Dear colleague,

Your nitride front, growing from a scalloped sidewall at uniform normal rate $F$, stays smooth and free of self-crossings until

$$t_*=\frac{1}{F\kappa_{\max}} .$$

At $t_*$ its curvature diverges at the bottom of each hollow. Immediately afterwards the marker string has a swallowtail there, a small loop with two cusps, and needs delooping. Below are two derivations, with the numbers for a model wall between them and the assumptions at the end.

## Conventions

Let $x$ run down the sidewall and $y$ point from the silicon into the gas. The initial wall is a smooth periodic graph $y=h(x)$ with period $\lambda$. Its inclination $\theta$ and signed curvature $\kappa$ are

$$\sin\theta=\frac{h'}{\sqrt{1+h'^2}},\qquad \kappa=\frac{h''}{(1+h'^2)^{3/2}}=\frac{d\sin\theta}{dx}.$$

Thus $\kappa>0$ in a hollow, where the centre of curvature lies on the gas side and the film grows towards it. I place $x=0$ at the bottom of a hollow, take the wall to be mirror-symmetric about it, and let $\kappa$ reach its largest value $\kappa_{\max}>0$ there and at its periodic copies alone. The film thickness along a normal is $d=Ft$. Each marker carries its initial normal with it, including after $t_*$.

## First derivation: follow the markers

The unit normal into the gas is $\mathbf N=(-\sin\theta,\cos\theta)$. A marker that starts at $(x,h(x))$ is at

$$X=x-d\sin\theta(x),\qquad Y=h(x)+d\cos\theta(x).$$

Differentiate with respect to the starting position. The first equation gives $X'=1-\kappa d$. For the second, $(\cos\theta)'=-\tan\theta\,(\sin\theta)'=-h'\kappa$, so

$$X'=1-\kappa d,\qquad Y'=h'\,(1-\kappa d).$$

The tangent to the moved string is therefore parallel to the initial tangent wherever $1-\kappa d\neq0$. This confirms that straight motion along the initial normal is motion normal to the front.

**Before $t_*$.** If $\kappa_{\max}d<1$, then $X'>0$ everywhere. The markers keep their order in $x$, the front remains a graph, and no two markers can coincide. Since the slope is still $h'$ at each marker, the curvature of the moved front is

$$\kappa(d)=\frac{\kappa}{1-\kappa d}.$$

It first diverges at $\kappa_{\max}d=1$, which is $t=t_*$.

**After $t_*$.** Now $X'(0)<0$, while symmetry gives $X(0)=0$. Markers that start just to the right of the hollow's bottom are therefore at $X<0$. Symmetry and periodicity also give $h'(\lambda/2)=0$, hence $X(\lambda/2)=\lambda/2>0$. By continuity some marker $x_1$ between $0$ and $\lambda/2$ has $X(x_1)=0$. Its mirror partner $-x_1$ has $X=0$ and the same $Y$. The string intersects itself, for every $t>t_*$.

## What this means for a model wall

Take a sinusoidal wall with $k=2\pi/\lambda$:

$$h(x)=-A\cos kx,\qquad \kappa(x)=\frac{Ak^2\cos kx}{(1+A^2k^2\sin^2kx)^{3/2}} .$$

The numerator is largest and the denominator smallest at $x=0$, so

$$\kappa_{\max}=Ak^2,\qquad t_*=\frac{\lambda^2}{4\pi^2AF}.$$

I use an assumed scallop pitch $\lambda$ of 400 nm, an assumed peak-to-valley depth, twice the amplitude $A$, of 60 nm and an assumed growth rate $F$ of 0.04 nm/s. The results belong to this model:

| Quantity | Value |
|---|---|
| Smallest radius of curvature, $1/\kappa_{\max}$ | 135 nm |
| Swallowtail time, $t_*$ | 3377 s |

The film thickness at $t_*$ equals that radius, whatever the growth rate.

**Shape at $t_*$.** Setting $d=1/(Ak^2)$ and expanding about $x=0$ gives

$$X\simeq\frac{k^2\left[1+3(Ak)^2\right]}{6}\,x^3,\qquad Y-Y(0)\simeq\frac{Ak^4\left[1+3(Ak)^2\right]}{8}\,x^4 .$$

Hence $Y-Y(0)\propto|X|^{4/3}$. The slope is continuous and the curvature is infinite. The two cusps appear after $t_*$, at the markers where $\kappa=1/d$ and $X'$ changes sign.

**What to remove.** On this wall $\kappa$ falls from $x=0$ until it becomes negative, and remains negative up to $\lambda/2$. For $d>1/\kappa_{\max}$, $X$ therefore first decreases and then increases, so $x_1$ is unique. Removing the markers that started between $-x_1$ and $x_1$, and likewise in every hollow, leaves a single-valued front.

For a film of 180 nm, $x_1$ is 69.4 nm. The marker from the hollow's bottom then lies 2.21 nm behind the crossing point, on the silicon side.

Below the thickness $1/\kappa_{\max}$ the markers keep their order, whereas above it the order reverses around the hollow's bottom. The curves show the position $X$ against the starting position $x$ for films of 90 nm, 135 nm (the thickness at $t_*$) and 180 nm, with the pitch fixed at 400 nm and the peak-to-valley depth at 60 nm. For the thickest film, the curve meets $X=0$ not only at the hollow's bottom but also at $x_1$ and $-x_1$, the two markers that coincide at the crossing.

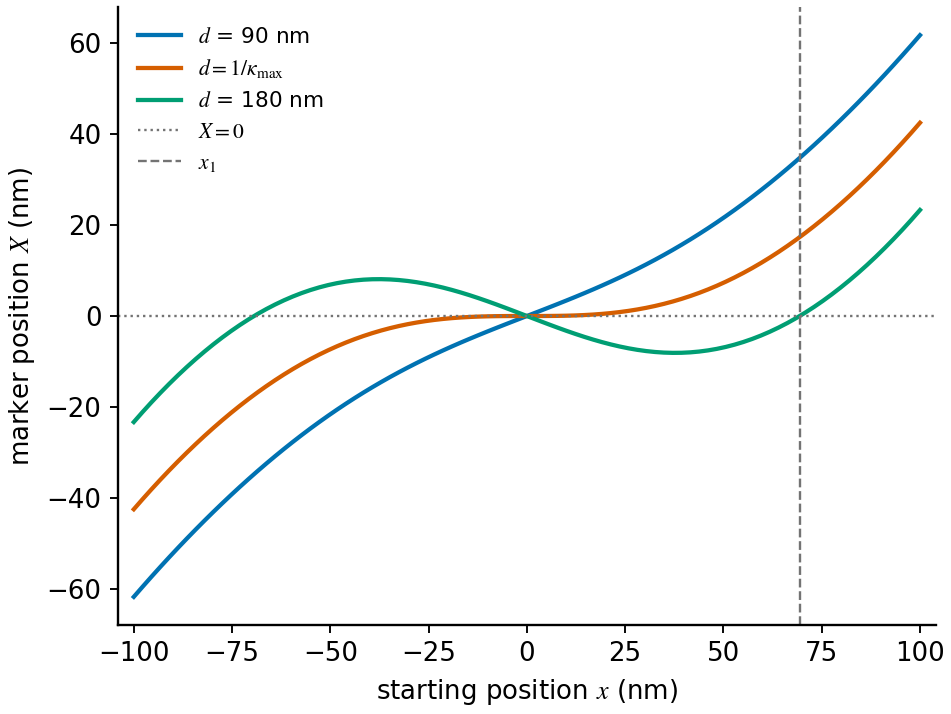

**Finite marker spacing.** Let the markers start at equal intervals $\delta$ in $x$, with one pair at $\pm\delta/2$. Neighbours exchange order when $d$ times the mean of $\kappa$ between them exceeds one. That mean is largest for the central pair, which meets at

$$d_\delta=\frac{\delta/2}{\sin\theta(\delta/2)}>\frac1{\kappa_{\max}} .$$

The inequality holds because $\sin\theta(\delta/2)$ is the integral of $\kappa$ from $0$ to $\delta/2$. With a chosen spacing of 40 nm, the discrete string first crosses itself at a thickness of 139 nm, later than the continuous one.

## Second derivation: roll a disc along the wall

This route does not differentiate the marker positions. It asks which wall point is nearest to a given point in the gas. By Huygens' construction at uniform speed, the film first reaches a gas point when $Ft$ equals the distance from that point to the wall.

**Before $t_*$.** Choose a marker that started at $x_0$, and draw a disc of radius $d<1/\kappa_{\max}$ about its present position $(x_c,y_c)$. The disc touches the wall at $x_0$. Along its lower arc the sine of the inclination is $(x-x_c)/d$, which equals $\sin\theta(x_0)$ at the contact. For $x>x_0$ within the disc's width,

$$\sin\theta(x)=\sin\theta(x_0)+\int_{x_0}^{x}\kappa\,dx'
\le\sin\theta(x_0)+\kappa_{\max}(x-x_0)<\frac{x-x_c}{d}.$$

The wall rises less steeply than the arc and so lies below it. The mirrored argument covers $x<x_0$. Wall points beyond the disc's width are more than $d$ away horizontally. Thus $x_0$ is the one wall point within distance $d$ of the marker.

Two markers at the same place at the same time would give that place two wall points at distance $d$. This is impossible, so the string has no self-intersection, and every marker lies on the first-arrival front.

**After $t_*$.** Put a disc of radius $d>1/\kappa_{\max}$ about the marker from the hollow's bottom, at $(0,h(0)+d)$. Near the contact, the height of the wall above the lower arc is

$$\frac12\left(\kappa_{\max}-\frac1d\right)x^2+\dots>0 .$$

The wall enters the disc, so some wall points are closer to the marker than $d$. Film from the flanks has already covered its position.

It remains to find the crossing. Let $m(y)$ be the distance from the axis point $(0,y)$ to the wall. This function is continuous, is smaller than $d$ at $y=h(0)+d$, and grows without bound as $y$ increases. Some $y_1>h(0)+d$ therefore has $m(y_1)=d$.

The nearest wall point cannot be the hollow's bottom, which is $y_1-h(0)>d$ away. It is some $x_1\neq0$, and by symmetry $-x_1$ is equally near. A shortest line to a smooth wall meets it at a right angle, so the markers from $x_1$ and $-x_1$ both stand at $(0,y_1)$. The string intersects itself. The transition again lies at $d=1/\kappa_{\max}$, or $t_*=1/(F\kappa_{\max})$.

## What each route assumes

**Both routes** assume a growth rate uniform in space and time, a wall that is a graph with continuous curvature, and motion in the plane of the cross-section. To prove the crossing after $t_*$, both use mirror symmetry, and the marker route also uses periodicity. Neither needs them to exclude a crossing before $t_*$, provided $\kappa_{\max}$ bounds the curvature of the whole wall.

**The marker route** assumes that each marker keeps its initial normal. It needs no statement about which film arrives first. It yields the curvature on the way to $t_*$ and the positions of the cusps.

**The disc route** assumes Huygens' construction when it identifies the string with the first-arrival front. Its exclusion of crossings rests on a bound on curvature and a comparison of slopes. It shows why the loop must be removed: the marker from the hollow's bottom lies in film that is already there.

The graph assumption refers to one sidewall. If the opposite wall grows at the same rate and the smallest gap between the two initial walls is $w$, their fronts meet when $Ft=w/2$. The swallowtail comes first when $w>2/\kappa_{\max}$, which is 270 nm for the model wall.